# How much drive current and transconductance does a FinFET lose to its source and drain resistance?

## Question

I am modelling a Si FinFET with an intrinsic transconductance $g_m$ = 2 mS/µm and a source resistance $R_s$ = 100 Ω·µm. The source and drain resistances carry the same current, so I would expect them to enter through their sum. Yet the formula I have for the terminal transconductance is $g_m/(1+g_mR_s)$, with no drain resistance in it.

Where does this asymmetry come from, and what changes when the output conductance $g_d$ is not zero? And may I divide the drive current by the same factor?

## Answer

The drop across the source resistance reduces both the gate–source and the drain–source voltage of the channel. The drop across the drain resistance reduces the drain–source voltage and leaves the gate–source voltage alone. It therefore acts on the current through $g_d$, and drops out when $g_d=0$. The drive current is divided by a factor of the same form as the transconductance, but with $g_m$ and $g_d$ averaged over the bias lost in the resistors. Here is the derivation.

### 1. Premises and conventions

Treat the device as an intrinsic transistor with a resistor $R_s$ between its source and the source terminal, and a resistor $R_d$ between its drain and the drain terminal. Signs are those of an n-channel device. The source terminal is grounded, and the applied voltages are $V_{GS}$ and $V_{DS}$.

1. **Steady state.** The temperature is fixed, and small-signal quantities are derivatives of the dc characteristics. No current flows into the gate or the substrate, so one current $I>0$ passes through $R_d$, the channel and $R_s$.
2. **Intrinsic characteristic.** The current is a function $I=f(v_g,v_d)$ of the gate voltage $v_g$ and the intrinsic drain voltage $v_d$, both measured from the *intrinsic* source. There is no separate dependence on a body voltage, and $f$ does not depend on the resistors.
3. **Ohmic resistors.** $R_s$ and $R_d$ are non-negative and independent of current and gate voltage. Each lumps together the metal, the contact interface and the semiconductor access region on its side. Their sum is written $R_t=R_s+R_d$.
4. **Smoothness and monotonicity.** The function $f$ is continuously differentiable and non-decreasing in both arguments, in a region that contains the operating point $(v_g,v_d)$ and the straight segment joining it to $(V_{GS},V_{DS})$.

The intrinsic conductances are

$$g_m=\left(\frac{\partial f}{\partial v_g}\right)_{v_d},\qquad g_d=\left(\frac{\partial f}{\partial v_d}\right)_{v_g},$$

and both are non-negative by premise 4. The terminal conductances get capital letters:

$$G_m=\left(\frac{\partial I}{\partial V_{GS}}\right)_{V_{DS}},\qquad G_d=\left(\frac{\partial I}{\partial V_{DS}}\right)_{V_{GS}}.$$

Currents and conductances are divided by the device width, and resistances are multiplied by it. The same width must be used throughout, whether it is the gated fin perimeter or the fin pitch times the number of fins. It then cancels from products such as $g_mR_s$ and $IR_s$.

### 2. The voltages that reach the channel

By Ohm's law the intrinsic source sits at the potential $IR_s$ and the intrinsic drain at $V_{DS}-IR_d$. The gate sits at $V_{GS}$. Subtracting the potential of the intrinsic source from the other two gives

$$v_g=V_{GS}-IR_s,\qquad v_d=V_{DS}-IR_t. \tag{1}$$

The sum you expected appears in $v_d$, whereas $v_g$ contains $R_s$ by itself. Inserting (1) into the characteristic gives an implicit equation for the current:

$$I=f\left(V_{GS}-IR_s,\;V_{DS}-IR_t\right). \tag{2}$$

Move everything to the left side and differentiate that side with respect to $I$. The chain rule gives

$$D=1+g_mR_s+g_dR_t. \tag{3}$$

By premises 3 and 4, $D\ge1$. Since $D$ does not vanish, the implicit function theorem makes $I$ a differentiable function of the terminal voltages and of the resistances near the operating point. This justifies the differentiations below.

### 3. Terminal transconductance

Change the terminal voltages by $dV_{GS}$ and $dV_{DS}$. The intrinsic transistor responds with

$$dI=g_m\,dv_g+g_d\,dv_d,$$

and (1) gives $dv_g=dV_{GS}-R_s\,dI$ and $dv_d=dV_{DS}-R_t\,dI$. Substituting,

$$dI=g_m\,(dV_{GS}-R_s\,dI)+g_d\,(dV_{DS}-R_t\,dI).$$

Collect the terms in $dI$ on the left:

$$\left(1+g_mR_s+g_dR_t\right)dI=g_m\,dV_{GS}+g_d\,dV_{DS}.$$

Setting first $dV_{DS}=0$ and then $dV_{GS}=0$ yields

$$\boxed{G_m=\frac{g_m}{1+g_mR_s+g_d(R_s+R_d)}}\qquad G_d=\frac{g_d}{D}. \tag{4}$$

The term $g_mR_s$ describes negative feedback on the gate: more current lifts the intrinsic source and takes back part of the gate step. The term $g_dR_t$ arises because holding $V_{DS}$ fixed does not hold $v_d$ fixed: more current leaves less voltage across the channel.

No expansion in the resistances was made. However, **$g_m$ and $g_d$ in (4) are evaluated at the intrinsic bias (1)**, which differs from the applied bias.

Three consequences follow from (4).

- For $R_s>0$, the product $G_mR_s=g_mR_s/D$ is less than 1. Thus $G_m<1/R_s$, however large the intrinsic transconductance is.
- For $g_d>0$, the denominator cancels from the ratio $G_m/G_d=g_m/g_d$. At a given intrinsic bias, the resistors leave the open-circuit voltage gain unchanged.
- Adding the two terminal conductances with weights $R_s$ and $R_t$ gives $G_mR_s+G_dR_t=(D-1)/D=1-1/D$. The intrinsic value can therefore be recovered from terminal values and known resistances:

$$g_m=\frac{G_m}{1-G_mR_s-G_dR_t}. \tag{5}$$

### 4. Drive current

Let $I_0=f(V_{GS},V_{DS})$ be the current that the same transistor would carry at the same terminal voltages without the resistors. To compare it with $I$, follow the straight segment from the applied bias to the intrinsic bias. With $I$ held at its operating value, define

$$\varphi(t)=f\left(V_{GS}-tIR_s,\;V_{DS}-tIR_t\right),\qquad 0\le t\le1.$$

Then $\varphi(0)=I_0$ by definition, and $\varphi(1)=I$ by (2). The chain rule gives

$$\frac{d\varphi}{dt}=-I\left[g_m(t)R_s+g_d(t)R_t\right],$$

where $g_m(t)$ and $g_d(t)$ are the conductances at the point $t$ of the segment. Integrating from 0 to 1,

$$I-I_0=-I\left(\bar g_mR_s+\bar g_dR_t\right),$$

with the averages

$$\bar g_m=\int_0^1g_m(t)\,dt,\qquad \bar g_d=\int_0^1g_d(t)\,dt.$$

Solving for the current,

$$\boxed{I=\frac{I_0}{1+\bar g_mR_s+\bar g_d(R_s+R_d)}} \tag{6}$$

The averages are non-negative, so $I\le I_0$. For a general $f$, equation (6) is still implicit, because the length of the segment depends on $I$.

If $g_m$ and $g_d$ are constant along the segment, the averages equal the operating-point values. Current and transconductance then fall by the same factor, and the fractional loss $\ell$ of either is

$$\ell=1-\frac{I}{I_0}=1-\frac{G_m}{g_m}=\frac{D-1}{D}. \tag{7}$$

To see which resistor costs more current, differentiate (2) with respect to the resistances at fixed terminal voltages:

$$D\,dI=-I\,(g_m+g_d)\,dR_s-I\,g_d\,dR_d.$$

Hence

$$\frac{\partial\ln I}{\partial R_s}=-\frac{g_m+g_d}{D},\qquad \frac{\partial\ln I}{\partial R_d}=-\frac{g_d}{D}. \tag{8}$$

For $g_d>0$, a small increment of resistance on the source side costs $1+g_m/g_d$ times as much current as the same increment on the drain side.

### 5. Saturation with zero output conductance

Suppose that $f$ is independent of $v_d$ for $v_d\ge V_{\rm sat}$, where the saturation voltage $V_{\rm sat}$ may depend on $v_g$. In that range (2) becomes $I=f(V_{GS}-IR_s)$, an equation without $R_d$. The current, the intrinsic gate voltage and $g_m$ are then all independent of $R_d$, and (4) reduces to your formula:

$$G_m=\frac{g_m}{1+g_mR_s}. \tag{9}$$

So in this regime only the source side degrades the transconductance. The drain resistance still decides whether the device is in this regime. By (1), the condition $v_d\ge V_{\rm sat}$ reads

$$R_d\le\frac{V_{DS}-V_{\rm sat}}{I}-R_s. \tag{10}$$

### 6. When the two losses differ

If the conductances vary with bias, (4) and (6) contain different values of them. Two model characteristics show the effect.

**Square law in saturation.** Take $f=K(v_g-V_T)^2$ for $v_g>V_T$, with a constant $K>0$ and threshold voltage $V_T$, and let (10) hold. Write $U=V_{GS}-V_T$ for the applied overdrive and $u=v_g-V_T$ for the intrinsic one. Without resistors, the current is $I_0=KU^2$ and the transconductance is $g_{m0}=2KU$.

Equation (1) becomes $u+KR_su^2=U$. Its positive root is

$$u=\frac{2U}{1+s},\qquad s=\sqrt{1+2a},\qquad a=g_{m0}R_s.$$

At the operating point $g_m=2Ku=2g_{m0}/(1+s)$. Since $2a=s^2-1$, this gives $g_mR_s=s-1$ and so $D=s$. From $I=Ku^2$ and (9),

$$\frac{I}{I_0}=\frac{4}{(1+s)^2}=1-a+O(a^2),$$

$$\frac{G_m}{g_{m0}}=\frac{2}{s(1+s)}=1-\frac32a+O(a^2).$$

The second ratio is $(1+s)/(2s)$ times the first, and this factor is below 1 for $R_s>0$. The transconductance thus loses a larger fraction than the current. It is reduced both by the feedback factor $D$ and by the shift to a lower overdrive, where $g_m$ itself is smaller.

As $a=g_{m0}R_s$ grows, the two square-law ratios fall on either side of $1/(1+a)$, the factor that current and transconductance would share if $g_m$ stayed constant at $g_{m0}$; all three are plotted for saturation with $g_d=0$. At the marked $a$ = 0.20, the product of your transconductance and source resistance, the common factor is 0.833. The square-law device keeps a slightly larger fraction of its current, 0.839, but only 0.774 of its transconductance.

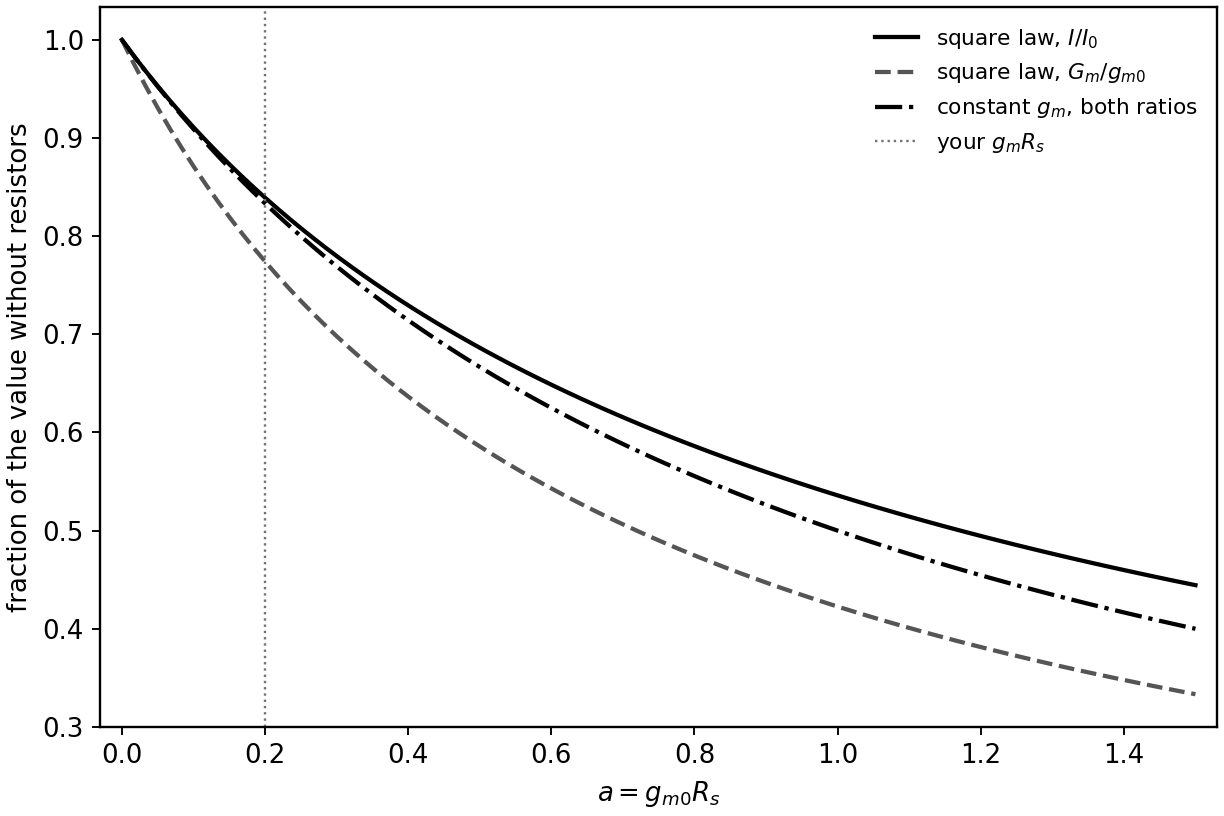

**Small drain voltage.** Take $f=\sigma(v_g)\,v_d$, with a channel conductance $\sigma$. Then $g_d=\sigma$ and $g_m=\sigma'v_d$, where the prime denotes the derivative with respect to $v_g$. Equation (1) gives $v_d=V_{DS}/(1+\sigma R_t)$.

As $V_{DS}\to0$, we have $v_g\to V_{GS}$ and $g_mR_s\to0$, so $D\to1+\sigma R_t$. To leading order in $V_{DS}$,

$$I=\frac{\sigma V_{DS}}{1+\sigma R_t},\qquad G_m=\frac{\sigma'V_{DS}}{(1+\sigma R_t)^2}.$$

Here the two resistors enter through their sum, as you expected. The current is divided by $1+\sigma R_t$ once, and the transconductance twice.

### 7. Numbers for your FinFET

Take your $g_m$ = 2 mS/µm and $R_s$ = 100 Ω·µm, so that $g_mR_s$ = 0.20. Complete the model with these assumptions:

- The conductances are constant wherever the current is positive and $v_d\ge V_{\rm sat}$, with an assumed $V_{\rm sat}$ = 0.3 V.
- At an assumed $V_{DS}$ = 0.7 V and the chosen gate voltage, the current without resistors is an assumed $I_0$ = 1 mA/µm.
- The drain resistance is an assumed $R_d$ = 100 Ω·µm.
- The output conductance is either zero or an assumed 0.1 mS/µm.

Equations (1), (3), (4), (6) and (7) give the following values for this model device.

| Quantity | $g_d=0$ | $g_d$ = 0.1 mS/µm |
|---|---|---|
| Denominator $D$ | 1.20 | 1.22 |
| Terminal transconductance $G_m$ (mS/µm) | 1.67 | 1.64 |
| Drive current $I$ (mA/µm) | 0.833 | 0.820 |
| Loss $\ell$ of either (%) | 16.7 | 18.0 |
| Lost gate voltage $IR_s$ (mV) | 83.3 | 82.0 |
| Intrinsic drain voltage $v_d$ (V) | 0.533 | 0.536 |

In both columns $v_d$ exceeds $V_{\rm sat}$, so the whole segment used in (6) lies in the range of constant conductances.

With the finite output conductance, the term $g_dR_t$ adds 0.020 to the denominator. By (8), an increment of source resistance then costs 21 times as much current as an equal increment of drain resistance.

With $g_d=0$, condition (10) shows that $R_d$ can rise to 380 Ω·µm without changing the current or the transconductance. For the source side, (7) rearranges to $R_s=\ell/[(1-\ell)\,g_m]$, so holding the loss to 10 % would require $R_s$ to be at most 55.6 Ω·µm. At your 100 Ω·µm, the terminal transconductance is **1.67 mS/µm**, and both it and the drive current are **16.7 %** below their values without the resistors.